# Premelting film thickness and lambda diagrams

**Lecturer:** A solid surface below its melting point $T_m$ can carry a liquid film in equilibrium. We shall find its thickness $h$, draw the result as a diagram for alloys, and end at a (110) facet of a lead contact bump.

**Student:** Below $T_m$ the solid has the lower free energy. Why should any liquid survive?

**Lecturer:** Because the film also changes the interfaces. Let us set up both costs.

## Problem 1. What does a film cost, and what may it gain?

*A film replaces a dry interface by two interfaces. Write its excess free energy per area and find the thickness at which gain and cost cancel.*

**Lecturer:** Let $\Delta G_v>0$ be the free energy per volume of liquid needed to form it from the solid, at fixed temperature, pressure and chemical potentials. A film costs $\Delta G_v h$ per area. Let $\gamma_{sv}$, $\gamma_{sl}$ and $\gamma_{lv}$ be the interface energies of solid–vapour, solid–liquid and liquid–vapour. A thick film changes the interface energy by

$$\Delta\gamma=\gamma_{sl}+\gamma_{lv}-\gamma_{sv}.$$

At a grain boundary of energy $\gamma_{gb}$ both new interfaces are solid–liquid, so there $\Delta\gamma=2\gamma_{sl}-\gamma_{gb}$.

**Student:** So the film is favourable if $\Delta\gamma<0$?

**Lecturer:** That makes the gain possible. If the whole gain were available at any thickness, the excess would be $\Delta G_v h+\Delta\gamma$. It vanishes at

$$\lambda=\frac{-\Delta\gamma}{\Delta G_v}.$$

With fully developed interfaces, a film thinner than $\lambda$ beats the dry interface and a thicker one loses.

**Student:** Then is $\lambda$ the equilibrium thickness?

**Lecturer:** No. The expression $\Delta G_v h+\Delta\gamma$ rises with $h$, so its minimum isn't at $\lambda$. To find a minimum at finite $h$ we must say how the interface gain develops as the film grows.

## Problem 2. Where is the minimum?

*Let the gain develop over a decay length $\xi$, so that*

$$f(h)=\Delta G_v h+\Delta\gamma\left(1-e^{-h/\xi}\right),\qquad h\ge 0 .$$

*Find the equilibrium thickness for $\Delta\gamma<0$.*

**Student:** Why an exponential?

**Lecturer:** It is the premise of this model: the two interfaces interact through a short-range disturbance that decays exponentially. We'll add a long-range force in Problem 5. Differentiate:

$$f'(h)=\Delta G_v-\frac{|\Delta\gamma|}{\xi}e^{-h/\xi},\qquad f''(h)=\frac{|\Delta\gamma|}{\xi^2}e^{-h/\xi}>0 .$$

Setting $f'=0$ gives $e^{-h/\xi}=\xi\,\Delta G_v/|\Delta\gamma|=\xi/\lambda$. Hence

$$\boxed{h=\xi\ln\frac{\lambda}{\xi}\qquad(\lambda>\xi)}$$

**Student:** And if $\lambda\le\xi$?

**Lecturer:** Then $f'(0)=\Delta G_v-|\Delta\gamma|/\xi\ge 0$. Since $f'$ increases with $h$, the minimum is the dry surface, $h=0$. The same holds for $\Delta\gamma\ge0$, where both terms of $f$ cost energy or vanish.

**Student:** How do I know that the stationary film beats the dry surface?

**Lecturer:** Because $f(0)=0$, $f'(0)<0$ and $f$ is convex. Inserting $h$ also gives the depth:

$$f_{\min}=-|\Delta\gamma|\left[1-\frac{\xi}{\lambda}\left(1+\ln\frac{\lambda}{\xi}\right)\right].$$

**Student:** You said that $\lambda$ isn't the thickness. How far apart are they?

**Lecturer:** Put $u=\lambda/\xi$. The function $u/e-\ln u$ has its minimum at $u=e$, where it is zero. So $\ln u\le u/e$, and

$$h\le\frac{\lambda}{e}.$$

Thus $\lambda$ is an upper bound, and $h$ grows as its logarithm.

## Problem 3. How does the film thicken towards $T_m$?

*For a pure solid with molar heat of melting $L$ independent of temperature and liquid molar volume $V$, express $h$ through the undercooling $t=T_m-T$.*

**Lecturer:** At $T_m$ the two phases have equal molar free energies, so the entropy of melting is $L/T_m$. With constant $L$ this entropy is constant too, and

$$\Delta G_v=\frac{1}{V}\left(L-T\frac{L}{T_m}\right)=\frac{L\,t}{V\,T_m}.$$

Therefore

$$\lambda=\frac{|\Delta\gamma|\,V\,T_m}{L\,t},\qquad h=\xi\ln\frac{t_0}{t},\qquad t_0=\frac{|\Delta\gamma|\,V\,T_m}{L\,\xi}.$$

**Student:** So $t_0$ is where the film begins?

**Lecturer:** Yes, in this model, if $t_0<T_m$. For $t\ge t_0$ the surface is dry. For $t<t_0$ each tenfold reduction of the undercooling adds the same thickness, $\xi\ln 10$. As $t\to0$, $h$ diverges logarithmically, whereas $\lambda$ diverges as $1/t$.

## Problem 4. What is a lambda diagram?

*A solid contains a mole fraction $x$ of solute. Both phases are ideal solutions. The partition coefficient $k<1$, the ratio of solute fractions in solid and liquid at dilute equilibrium, doesn't depend on temperature. Find the lines of constant $\lambda$ in the plane of $T$ and $x$, for $T<T_m$.*

**Student:** Can't I use the pure-solid $\Delta G_v$ and lower $T_m$ a little?

**Lecturer:** The film may choose its own composition $y$, so we minimise over $y$. The large solid fixes the chemical potentials. Forming one mole of liquid then costs

$$\Delta g=(1-y)\left(\mu_A^l-\mu_A^s\right)+y\left(\mu_B^l-\mu_B^s\right).$$

For the solvent A, the difference of the pure phases is $L(1-T/T_m)=RT\,a$, with

$$a=\frac{L}{R}\left(\frac1T-\frac1{T_m}\right).$$

For the solute B, equilibrium requires the standard potentials to differ by $\mu_B^{l,0}-\mu_B^{s,0}=RT\ln k$. Adding the ideal mixing terms yields

$$\frac{\Delta g}{RT}=(1-y)\ln\frac{1-y}{p}+y\ln\frac{y}{q},\qquad p=(1-x)e^{-a},\quad q=\frac{x}{k}.$$

Its derivative $\ln(y/q)-\ln[(1-y)/p]$ vanishes at $y=q/(p+q)$. The second derivative, $1/y+1/(1-y)$, is positive, so this is the minimum:

$$\Delta g=-RT\ln\left[(1-x)e^{-a}+\frac{x}{k}\right].$$

**Student:** Doesn't the choice of $y$ also change $\Delta\gamma$?

**Lecturer:** Here we take $\Delta\gamma$, $\xi$ and $V$ as independent of composition and temperature. With that premise the bulk term alone selects $y$, and $\Delta G_v=\Delta g/V$.

**Student:** Where is the solidus in this formula?

**Lecturer:** Where liquid formation costs nothing, $\Delta g=0$:

$$x_{sol}=\frac{1-e^{-a}}{1/k-e^{-a}}.$$

For a chosen $\lambda$, insert $\Delta g=|\Delta\gamma|V/\lambda$ and solve for $x$:

$$\boxed{x_\lambda(T)=\frac{e^{-b}-e^{-a}}{1/k-e^{-a}},\qquad b=\frac{|\Delta\gamma|V}{\lambda RT}}$$

These contours are the lambda diagram. A contour exists at temperature $T$ when $b\le a$. For $\lambda\to\infty$, $b\to0$ and the contour becomes the solidus. Because $h=\xi\ln(\lambda/\xi)$, each contour with $\lambda>\xi$ is also a line of constant film thickness.

**Student:** Is the divergence still logarithmic when I approach the solidus by adding solute?

**Lecturer:** Rewrite the cost with the distance to the solidus:

$$\Delta g=-RT\ln\left[1-\left(\frac1k-e^{-a}\right)(x_{sol}-x)\right].$$

For small $x_{sol}-x$ this is linear in that distance. So $\lambda$ diverges as $1/(x_{sol}-x)$, and $h$ diverges as its logarithm.

## Problem 5. Which way do dispersion forces push?

*Atoms in the solid, the film and the outer medium attract by the same pair energy $-C/r^6$, with number densities $\rho_s$, $\rho_l$ and $\rho_o$. Find the contribution that depends on $h$ beyond a linear term.*

**Student:** Attraction should pull the film thin, shouldn't it?

**Lecturer:** Let us count before deciding. We treat each medium as uniform, neglect retardation, and use the result for films thicker than an atomic spacing. One atom and a plane of unit areal density at distance $z$ have the energy

$$v(z)=-C\int_0^\infty\frac{2\pi r\,dr}{(r^2+z^2)^3}=-\frac{\pi C}{2z^4}.$$

Integrating twice over depth, two half-spaces of densities $\rho_1,\rho_2$ separated by $h$ have the energy per area

$$U_{12}(h)=-\frac{\pi C\rho_1\rho_2}{12h^2}.$$

Now collect the pairs.

- Solid and outer medium attract across the film: $U_{so}$.
- Solid and film lack the attraction to liquid beyond $h$: a constant minus $U_{sl}$.
- Film and outer medium similarly give a constant minus $U_{ol}$.
- The film's own energy is $\rho_l^2\int_0^h(h-z)v(z)\,dz$, with the pair energy made finite at atomic distances. Its second derivative is $\rho_l^2v(h)$, so it equals $U_{ll}$ plus constant and linear terms.

The constants belong to the interface energies, and the linear terms to the bulk free energies. What remains is $W/h^2$, with

$$W=\frac{\pi C}{12}\left(\rho_s\rho_l+\rho_o\rho_l-\rho_s\rho_o-\rho_l^2\right)=\frac{\pi C}{12}(\rho_s-\rho_l)(\rho_l-\rho_o).$$

**Student:** So a free surface, with $\rho_o=0$, gives $W>0$ if the solid is denser than the liquid?

**Lecturer:** Yes. Then the energy falls as the film thickens. At a grain boundary $\rho_o=\rho_s$, and $W=-(\pi C/12)(\rho_s-\rho_l)^2$ is negative for unequal densities. There the force pulls the film thin.

With the Hamaker constant $A=\pi^2C\rho_s^2$ of the solid and the ratio $\rho=\rho_l/\rho_s$,

$$W_{surface}=\frac{A\,\rho(1-\rho)}{12\pi},\qquad W_{gb}=-\frac{A(1-\rho)^2}{12\pi}.$$

## Problem 6. Power law or finite limit?

*Add $W/h^2$ to $f(h)$, with $\Delta\gamma<0$, and find what happens as $\Delta G_v\to0$.*

**Lecturer:** The stationary condition becomes

$$\Delta G_v=\frac{|\Delta\gamma|}{\xi}e^{-h/\xi}+\frac{2W}{h^3}.$$

Take $W>0$ first. The right side falls steadily from infinity to zero, so there is one solution. It is a minimum, and it moves to infinity as $\Delta G_v\to0$. At large $h$ the exponential falls faster than the power, leaving

$$h\simeq\left(\frac{2W}{\Delta G_v}\right)^{1/3}=\left(\frac{2W\,V\,T_m}{L}\right)^{1/3}(T_m-T)^{-1/3}.$$

The second form uses the pure solid of Problem 3.

**Student:** So the logarithm was wrong?

**Lecturer:** It follows from a purely short-range force. With $W>0$ the divergence remains, but close enough to $T_m$ its law is the power $-1/3$.

**Student:** And with $W<0$, what stops the film?

**Lecturer:** At $\Delta G_v=0$ the condition is

$$\left(\frac{h}{\xi}\right)^3e^{-h/\xi}=w,\qquad w=\frac{2|W|}{|\Delta\gamma|\xi^2}.$$

The left side has its maximum $27e^{-3}$ at $h=3\xi$. For $w<27e^{-3}$ there are two solutions. Between them $f'<0$, and beyond the outer one $f'>0$. So the outer solution, with $h>3\xi$, is a minimum at finite thickness.

**Student:** Couldn't an infinitely thick film still be lower?

**Lecturer:** At $\Delta G_v=0$ its excess is $-|\Delta\gamma|$. Relative to that, the finite film has $|\Delta\gamma|e^{-h/\xi}-|W|/h^2$. The stationary condition turns this into

$$\frac{|W|}{h^2}\left(\frac{2\xi}{h}-1\right),$$

which is negative for $h>3\xi$. The film therefore keeps a finite thickness at the melting point.

## Problem 7. Apply it to Pb(110)

*Estimate the film on a (110) facet of a lead contact bump, using a model surface. Then draw a lambda diagram for the model with a solute.*

**Student:** Which of the numbers belong to lead?

**Lecturer:** The following are all assumed, round parameters of a model. The results are the model's, not measured properties of lead.

| Assumed parameter | Value |
|---|---|
| $T_m$ | 600 K |
| $L$ | 5 kJ/mol |
| $V$ | 20 cm³/mol |
| $\gamma_{sv}$ for (110) | 0.55 J/m² |
| $\gamma_{lv}$ | 0.45 J/m² |
| $\gamma_{sl}$ | 0.06 J/m² |
| $\xi$ | 0.5 nm |
| $A$ | 2 eV |
| $\rho=\rho_l/\rho_s$ | 0.97 |

**Student:** Where does the orientation enter?

**Lecturer:** Here through $\gamma_{sv}$. The facet has $\Delta\gamma=$ −0.0400 J/m², so short-range forces favour a film. Without dispersion it would start at an undercooling of $t_0=$ 192 K, and each tenfold approach to $T_m$ would add 1.15 nm.

For the full model, Problem 5 gives $W=$ 0.00154 eV. We solve the stationary condition of Problem 6 and compare it with the two separate laws:

| $T_m-T$ (K) | $\lambda$ (nm) | $\xi\ln(\lambda/\xi)$ (nm) | $(2W/\Delta G_v)^{1/3}$ (nm) | full $h$ (nm) |
|---|---|---|---|---|
| 10 | 9.60 | 1.48 | 0.491 | 1.50 |
| 1 | 96.0 | 2.63 | 1.06 | 2.66 |
| 0.1 | 960 | 3.78 | 2.28 | 3.89 |
| 0.001 | 9.60 × 10⁴ | 6.08 | 10.6 | 10.6 |

**Student:** In the first row the logarithm looks right, in the last row the power law. Where do they hand over?

**Lecturer:** Where the two terms on the right of the stationary condition are equal, on the thick side of $3\xi$. That is at $h=$ 4.94 nm. There $\Delta G_v=4W/h^3$, which corresponds to an undercooling of 19.7 mK. The full result agrees with the logarithm within one part in twenty in the first row, and with the power law within one part in a hundred in the last.

The full film thickness is compared here with the logarithm and the power law as the undercooling varies, with $\Delta\gamma=$ −0.0400 J/m², $\xi=$ 0.5 nm and $W=$ 0.00154 eV held fixed. Far from $T_m$ the full curve follows the straight line of the logarithm, and close to $T_m$ it bends up to join the power law. Around the marked undercooling of 19.7 mK, where the two terms of the stationary condition are equal, it lies visibly above both laws.

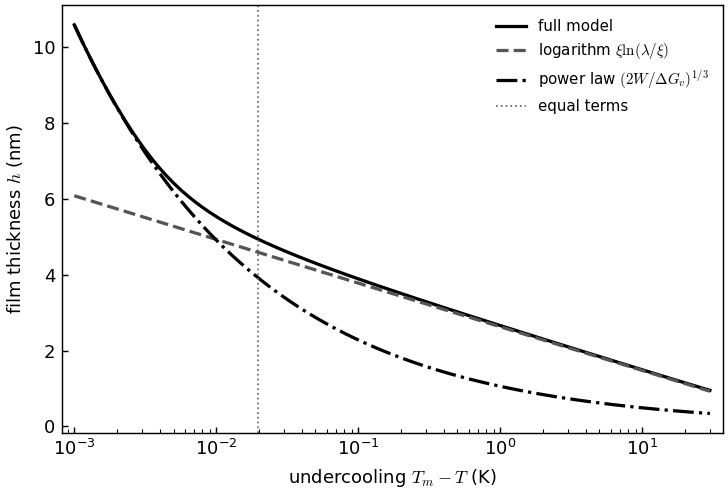

**Student:** Does the film in the first row really beat the dry facet once $W/h^2$ is included?

**Lecturer:** Yes. Its excess is −0.0316 J/m², compared with zero for the dry facet. The minimum changes with $\Delta G_v$ at the rate $h>0$, so the films nearer $T_m$ lie lower still.

**Student:** The bump may contain a grain boundary. Does that melt in the same way?

**Lecturer:** Give the boundary an assumed energy $\gamma_{gb}=$ 0.15 J/m² and keep the other parameters. Then $2\gamma_{sl}-\gamma_{gb}=$ −0.0300 J/m² also favours a film, but $W_{gb}$ is negative. At $T_m$ the outer solution of Problem 6 is 7.07 nm. In this model the surface film diverges while the boundary film stops there.

**Student:** Now the lambda diagram. Which contours shall I draw?

**Lecturer:** Add a solute with assumed $k=$ 0.2, and use the short-range law of Problem 4. Calculate the solidus and the contours for $\lambda=$ 20 nm and 10 nm. The entries are solute mole fractions in percent:

| $T$ (K) | $\lambda=$ 10 nm | $\lambda=$ 20 nm | solidus |
|---|---|---|---|
| 590 | 0.0166 | 0.217 | 0.419 |
| 580 | 0.434 | 0.637 | 0.842 |
| 570 | 0.855 | 1.06 | 1.27 |

**Student:** So I read a row from left to right, add solute, and the film thickens?

**Lecturer:** Yes. The two contours stand for short-range thicknesses of 1.50 nm and 1.84 nm. Doubling $\lambda$ adds $\xi\ln2$, and at the solidus this thickness diverges.

**Student:** And if I want the dispersion force in the diagram as well?

**Lecturer:** Keep the contours, since $\lambda=|\Delta\gamma|/\Delta G_v$ doesn't depend on the force law. If $W$ is also independent of composition, $\lambda$ fixes $\Delta G_v$, and the stationary condition of Problem 6 assigns a new thickness to each contour. For the free surface with $W>0$, that thickness approaches

$$h\simeq\left(\frac{2W\lambda}{|\Delta\gamma|}\right)^{1/3}$$

as the solidus is approached.